The permanent dipole moment $\mu$ of CO and its polarizability $\alpha$ are usually reported as separate properties, one for the undisturbed charge distribution and one for its response. A field along the molecular axis connects them: at one particular strength, the induced moment cancels the permanent one. We located this compensation in total energies computed at a fixed bond length of 2.13 bohr, with Hartree-Fock (HF) and with the correlated method CCSD(T).

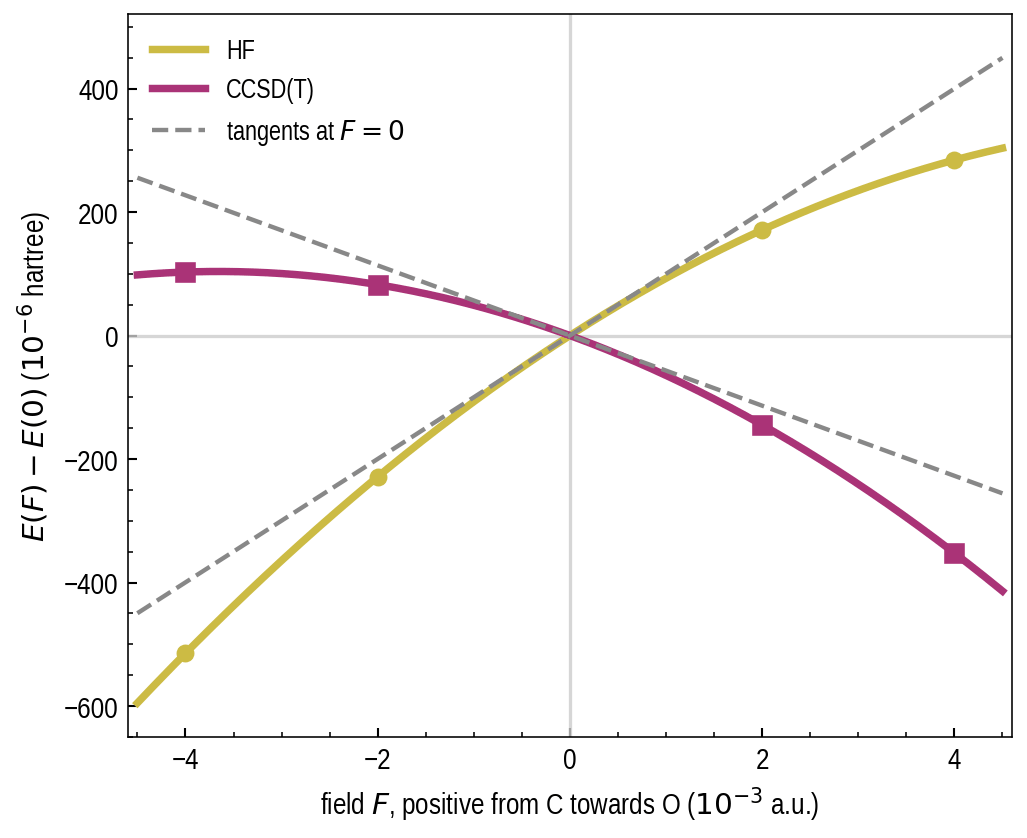

**Figure 1.** Energy of CO in a uniform axial field $F$, relative to the field-free energy $E(0)$. Circles (HF) and squares (CCSD(T)) are computed energies in the aug-cc-pVDZ basis, with the nuclei fixed and the HF orbitals reoptimized in each field; the 1s electrons were not correlated. Each solid curve is the cubic polynomial through the four energies of one method, which also supplies $E(0)$. Dashed lines are the tangents at zero field, with slope $-\mu$. A positive $\mu$ points from C to O and denotes the polarity C(−)O(+).

To second order in the field,

$$
E(F)-E(0)=-\mu F-\tfrac{1}{2}\alpha F^2 ,
$$

so averaging the values at $F$ and $-F$ removes the permanent moment and leaves $-\tfrac{1}{2}\alpha F^2$. The two outer magenta squares, at about $+103$ and $-352$ on the vertical axis, average to $-125\times10^{-6}$ hartree, which gives

$$
\alpha\approx\frac{2(125\times10^{-6})}{(4\times10^{-3})^2}\approx15.6\ \text{a.u.}
$$

The summit of the magenta curve now yields the permanent moment without use of the tangent's slope. Where the curve runs level, the total moment $\mu+\alpha F$ is zero. The summit therefore lies at $F_s=-\mu/\alpha$, and its height is $h=\mu^2/2\alpha$, half that of the dashed line directly above it. The position is the weaker measure: a displacement of $0.5\times10^{-3}$ a.u. from the summit lowers the energy by only $2\times10^{-6}$ hartree, a small fraction of the thickness of the drawn line. The height is well defined for the same reason. Read from the vertical axis and inserted in

$$
|\mu|=\sqrt{2\alpha h},
$$

it gives a moment of about 0.057 a.u., in agreement with the zero-field slope. The square root also halves the relative reading error in $h$. The sign follows from the side on which the summit lies: a negative field is needed to cancel the moment, so $\mu$ is positive. Because all these readings come from one polynomial, their agreement tests the second-order description, not the accuracy of CCSD(T). The cubic term changes the summit height by less than 1%.

The same averaging separates what electron correlation does to the two properties. The two outer yellow circles average to $-115\times10^{-6}$ hartree, only slightly closer to zero than the magenta value, which corresponds to $\alpha\approx14.4$ a.u. Correlation thus raises the polarizability by roughly 8%, while it reverses the initial slope. With $\mu=-0.100$ a.u. for HF, compensation requires a field of the opposite sign,

$$
F_s\approx\frac{0.100}{14.4}=6.9\times10^{-3}\ \text{a.u.},
$$

which lies beyond the plotted range; accordingly, the yellow curve is still climbing at the right-hand edge. A modest change in the response therefore accompanies a transfer of the compensating field from one side of zero to the other. The reversal is specific to the geometry: at 2.23 bohr both methods give C(+)O(−). Convergence with the basis was not tested, and vibrational averaging was not included, so the moments should not be taken as final predictions for the vibrating molecule.